# Image force on a misfit dislocation below a free surface

**The statement under comment.** A straight dislocation lies parallel to the free surface of an isotropic half-space, at depth $h$. The surface attracts it with a force per length

$$F=\frac{K}{h},\qquad K=\frac{\mu b^2(1-\nu\cos^2\theta)}{4\pi(1-\nu)},$$

where $\mu$ is the shear modulus, $\nu$ Poisson's ratio, $b$ the length of the Burgers vector and $\theta$ the angle between it and the line. The energy per length therefore grows as $K\ln h$.

**Conventions.** The solid fills $y<0$, its surface is $y=0$, and the line runs along $+z$ through $(0,-h)$. The Burgers vector is $\mathbf b=\oint d\mathbf u$, taken right-handed about $+z$. The Peach–Koehler force is $(\boldsymbol\sigma\cdot\mathbf b)\times\hat{\mathbf z}$, so

$$F_x=b_x\sigma_{xy}+b_y\sigma_{yy}+b_z\sigma_{yz},\qquad F_y=-(b_x\sigma_{xx}+b_y\sigma_{xy}+b_z\sigma_{xz}).$$

A positive $F_y$ points to the surface. The screw part is $b_z=b\cos\theta$, and the edge part obeys $b_x^2+b_y^2=b^2\sin^2\theta$.

## First derivation: clear the surface of traction, then read the stress at the line

**At "the image of the screw part".** The screw part produces the stresses

$$\sigma_{xz}=-\frac{\mu b_z}{2\pi}\frac{y+h}{x^2+(y+h)^2},\qquad \sigma_{yz}=\frac{\mu b_z}{2\pi}\frac{x}{x^2+(y+h)^2}.$$

A screw of strength $-b_z$ at $(0,h)$ cancels $\sigma_{yz}$ on $y=0$. Its own stress at the real line is $\sigma_{xz}=-\mu b_z/(4\pi h)$, whence $F_y=\mu b_z^2/(4\pi h)$. Its $\sigma_{yz}$ vanishes there, so $F_x=0$.

**At "the edge part is treated likewise".** It needs more than a mirror dislocation. Put $\zeta=x+iy$ and use the Kolosov–Muskhelishvili potentials of plane strain, with $\Phi=\varphi'$ and $\Psi=\psi'$:

$$\sigma_{xx}+\sigma_{yy}=4\,\mathrm{Re}\,\Phi,\qquad \sigma_{yy}+i\sigma_{xy}=\Phi+\overline\Phi+\bar\zeta\Phi'+\Psi,$$

$$2\mu(u_x+iu_y)=(3-4\nu)\varphi-\zeta\overline{\varphi'}-\overline\psi .$$

For a dislocation at $\zeta_0=-ih$ in an infinite body, take

$$\Phi_0=\frac{A}{\zeta-\zeta_0},\qquad \Psi_0=\frac{\bar A}{\zeta-\zeta_0}+\frac{\bar\zeta_0A}{(\zeta-\zeta_0)^2}.$$

The coefficient $\bar A$ in $\Psi_0$ makes the net force on the line vanish. One circuit changes $2\mu(u_x+iu_y)$ by $2\pi i\,(4-4\nu)A$. Setting this equal to $2\mu(b_x+ib_y)$ gives

$$A=k(b_y-ib_x),\qquad k=\frac{\mu}{4\pi(1-\nu)}.$$

**At "choose the image field to free the surface".** Add $\Phi_1,\Psi_1$, analytic in the solid and decaying at infinity. Write $f^*(\zeta)=\overline{f(\bar\zeta)}$. On the real axis $\overline{f}=f^*$, and zero traction reads

$$\left[\Phi_0+\zeta\Phi_0'+\Psi_0+\Phi_1^*\right]+\left[\Phi_0^*+\Phi_1+\zeta\Phi_1'+\Psi_1\right]=0 .$$

The first bracket is analytic for $y>0$, the second for $y<0$. The first bracket above the axis and minus the second below it therefore join into one entire function. It decays at infinity, so by Liouville's theorem it is zero, and each bracket vanishes separately. The first bracket gives

$$\Phi_1^*=-\frac{A(\bar\zeta_0-\zeta_0)}{(\zeta-\zeta_0)^2}-\frac{\bar A}{\zeta-\zeta_0},$$

$$\Phi_1=-\frac{\bar A(\zeta_0-\bar\zeta_0)}{(\zeta-\bar\zeta_0)^2}-\frac{A}{\zeta-\bar\zeta_0},$$

and the second gives $\Psi_1=-\Phi_0^*-\Phi_1-\zeta\Phi_1'$. The image stress in the solid is then

$$\sigma_{yy}+i\sigma_{xy}=\overline{\Phi_1}+(\bar\zeta-\zeta)\Phi_1'-\Phi_0^* .$$

**At "evaluate at the line".** Put $d=\zeta_0-\bar\zeta_0=-2ih$. The three terms are

$$\overline{\Phi_1}=\frac{A+\bar A}{d},\qquad(\bar\zeta_0-\zeta_0)\Phi_1'=-\frac{2\bar A+A}{d},\qquad \Phi_0^*=\frac{\bar A}{d}.$$

Hence

$$\sigma_{yy}+i\sigma_{xy}=-\frac{2\bar A}{d}=-\frac{i\bar A}{h}=\frac{k(b_x-ib_y)}{h}.$$

Also $\Phi_1(\zeta_0)=-(A+\bar A)/d$ is imaginary, so $\sigma_{xx}=-\sigma_{yy}$. The components at the line are

$$\sigma_{xx}=-\frac{kb_x}{h},\qquad \sigma_{yy}=\frac{kb_x}{h},\qquad \sigma_{xy}=-\frac{kb_y}{h}.$$

The Peach–Koehler formula gives

$$F_y=\frac{k(b_x^2+b_y^2)}{h},\qquad F_x=\frac{k(-b_xb_y+b_yb_x)}{h}=0 .$$

**At "adding the two parts".** The image stresses of the screw part are $\sigma_{xz}$ and $\sigma_{yz}$, which act on $b_z$ in the force; those of the edge part act on $b_x$ and $b_y$. The two forces therefore add without a cross term:

$$F=\frac{\mu b^2}{4\pi h}\left[\frac{\sin^2\theta}{1-\nu}+\cos^2\theta\right]=\frac{\mu b^2(1-\nu\cos^2\theta)}{4\pi(1-\nu)h}.$$

**At "the force comes from an opposite dislocation at height $h$".** For the edge part, an opposite dislocation at $\bar\zeta_0$ leaves on the surface the traction

$$\sigma_{yy}+i\sigma_{xy}=2ihA\left[\frac1{(\zeta-\zeta_0)^2}+\frac1{(\zeta-\bar\zeta_0)^2}\right].$$

Its stress at the real line gives the correct $F_y$, but also $F_x=-2kb_xb_y/h$. That lateral force contradicts the translation symmetry of the half-space along $x$. The complete image field removes it.

## Second derivation: scale the energy, without any image field

**At "the energy is logarithmic".** Exclude a cylinder of radius $r_0<h$ around the line, and let $E(h,r_0)$ be the elastic energy per length outside it. To see that $E$ is finite, make the dislocation by a cut of length $h$ from the surface to the line. By Volterra's formula its field is a sum of force dipoles on this finite cut, formed with the Green function of the traction-free half-space. In two dimensions the stress of a point force falls as $1/R$ and that of a dipole at least as fast as $1/R^2$. The energy density thus falls at least as fast as $1/R^4$, and its area integral converges.

**At "by dimensional analysis".** The half-space has no length of its own. If $\mathbf U(\mathbf x)$ solves the problem for unit depth, $\mathbf U(\mathbf x/h)$ solves it for depth $h$ with the same Burgers vector. Strains scale as $1/h$, energy density $w$ as $1/h^2$ and area as $h^2$. So $E$ depends on $h/r_0$ alone, and

$$h\frac{\partial E}{\partial h}=-r_0\frac{\partial E}{\partial r_0}=\oint r_0^2\,w\,d\alpha ,$$

with $\alpha$ the polar angle about the line. The last step holds because enlarging the cylinder by $dr_0$ removes the energy of a thin ring.

**At "the field near the core".** For $r_0/h\to0$ the ring feels the field of a dislocation in an infinite body: the correction from the surface stays finite at the line, while this field grows as $1/r$. The ring integral therefore tends to a number that needs no knowledge of the surface field.

For the edge part, of length $b_e=b\sin\theta$, measure $\alpha$ from its Burgers vector. The stresses

$$\sigma_{rr}=\sigma_{\alpha\alpha}=-\frac{D\sin\alpha}{r},\qquad \sigma_{r\alpha}=\frac{D\cos\alpha}{r}$$

satisfy equilibrium and exert no net force on a circle around the line. Their strains follow from the displacements

$$u_r=-\frac{(1-2\nu)D}{2\mu}\sin\alpha\ln r+\frac{(1-\nu)D}{\mu}\alpha\cos\alpha,$$

$$u_\alpha=\frac{(1-2\nu)D}{2\mu}\cos\alpha\,(1-\ln r)-\frac{(1-\nu)D}{\mu}(\alpha\sin\alpha+\cos\alpha).$$

Here $r$ in the logarithm is measured in any fixed unit of length; a change of unit adds a rigid translation. One turn raises $u_r$ at $\alpha=0$ by $2\pi(1-\nu)D/\mu$ and leaves $u_\alpha$ unchanged. The jump must be $b_e$, so $D=\mu b_e/[2\pi(1-\nu)]$.

**At "integrating the energy density".** In plane strain,

$$w=\frac1{4\mu}\left[(1-\nu)(\sigma_{rr}+\sigma_{\alpha\alpha})^2-2(\sigma_{rr}\sigma_{\alpha\alpha}-\sigma_{r\alpha}^2)\right].$$

Insertion gives

$$\oint r^2w\,d\alpha=\frac{D^2}{4\mu}\oint\left[4(1-\nu)\sin^2\alpha-2\sin^2\alpha+2\cos^2\alpha\right]d\alpha=\frac{\pi(1-\nu)D^2}{\mu}=\frac{\mu b_e^2}{4\pi(1-\nu)}.$$

The direction of the edge part within the $xy$ plane has dropped out. The screw part has $\sigma_{\alpha z}=\mu b_z/(2\pi r)$ and $w=\sigma_{\alpha z}^2/(2\mu)$, which contributes $\mu b_z^2/(4\pi)$. Edge and screw parts have no strain component in common apart from zeros, so $w$ has no cross term. The sum is

$$h\frac{\partial E}{\partial h}=\frac{\mu b^2}{4\pi}\left[\frac{\sin^2\theta}{1-\nu}+\cos^2\theta\right]=K .$$

**At "hence the force".** No external load does work on the free surface, and the energy inside the core cylinder is taken as independent of $h$. The line sits at $y=-h$, so $F_y=-\partial E/\partial y=\partial E/\partial h=K/h$, directed to the surface. Integration between two depths gives

$$E(h_2)-E(h_1)=K\ln\frac{h_2}{h_1}.$$

## The numbers for a line below a SiGe surface

**At "insert the constants".** Consider a model SiGe half-space with assumed $\mu=$ 60 GPa, $\nu=$ 0.3 and $b=$ 0.4 nm, the same constants holding above and below the line. For $\theta=$ 60° and $h=$ 10 nm,

- the energy coefficient is $K=$ 6.30 eV/nm;
- the image force is $F=$ 0.101 N/m;
- doubling the depth costs 4.37 eV/nm.

**At "the angle fixes the force".** Let the surface be (001), the line $[110]$ and the Burgers vector parallel to $[101]$. Its components then have the magnitudes $|b_x|=b/2$, $|b_y|=b/\sqrt2$ and $|b_z|=b/2$. Their squares give the same $F$ as the angle does. For this line the simple mirror dislocation would produce a false lateral force of magnitude 0.0772 N/m.

**At "misfit stress holds the line down".** Add a uniform layer stress $\sigma_{xx}=\sigma_m$ that extends past the line on both sides, with $b_x\sigma_m>0$. It contributes $F_y=-b_x\sigma_m$, independent of $h$. In the model it balances the image force at this depth when $|\sigma_m|=K/(h|b_x|)=$ 0.505 GPa. The balance is unstable: a small step down weakens the image force and leaves the misfit force unchanged, so the line is driven deeper.

Depth $h$ is varied in the plot of the two opposing force magnitudes, with $\mu=$ 60 GPa, $\nu=$ 0.3, $b=$ 0.4 nm, $\theta=$ 60° and $|\sigma_m|=$ 0.505 GPa held fixed. They cross at $h=$ 10 nm: at smaller depth the image force is the larger and pulls the line to the surface, while at greater depth the misfit force prevails and drives it down.

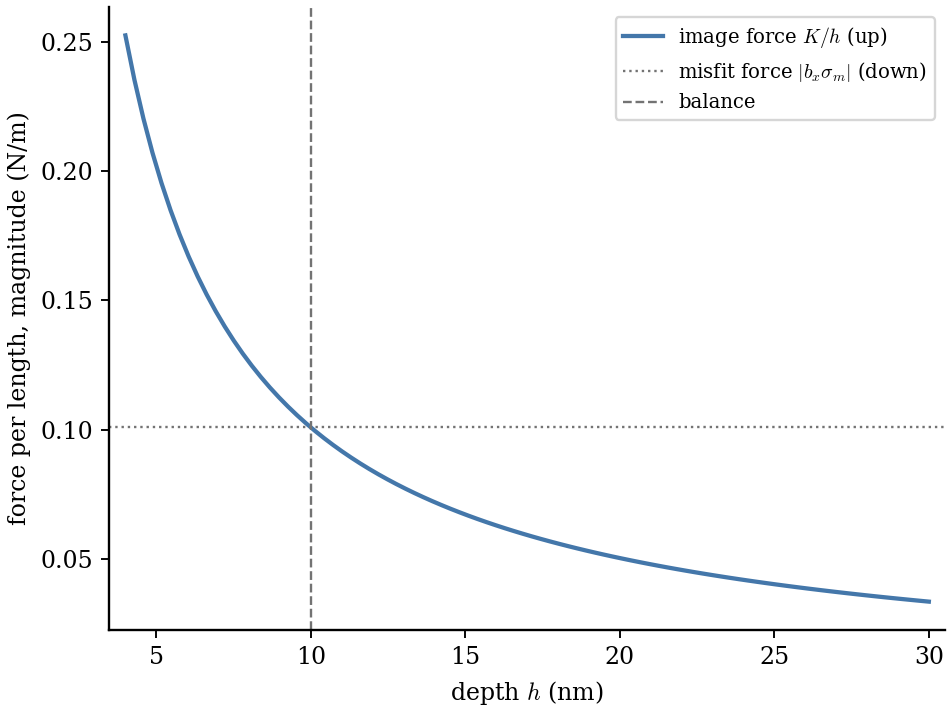

## What each route assumes

**Common premises.** Both routes take a linear, isotropic, homogeneous half-space, a flat traction-free surface and a straight line parallel to it. Both describe the dislocation by a constant displacement jump.

**The stress route** assumes that the image potentials are analytic in the solid and decay at infinity, and that the Peach–Koehler formula gives the force. It needs the complete image field, and it delivers both force components at once.

**The energy route** assumes that the half-space solution is unique up to rigid motion, that $r_0/h\to0$, and that the core energy does not depend on depth. It needs the field close to the line, the decay far away and the absence of any length besides $h$ and $r_0$. A film with different elastic constants from its substrate brings in the distance to the interface as a further length, and the scaling step then no longer follows.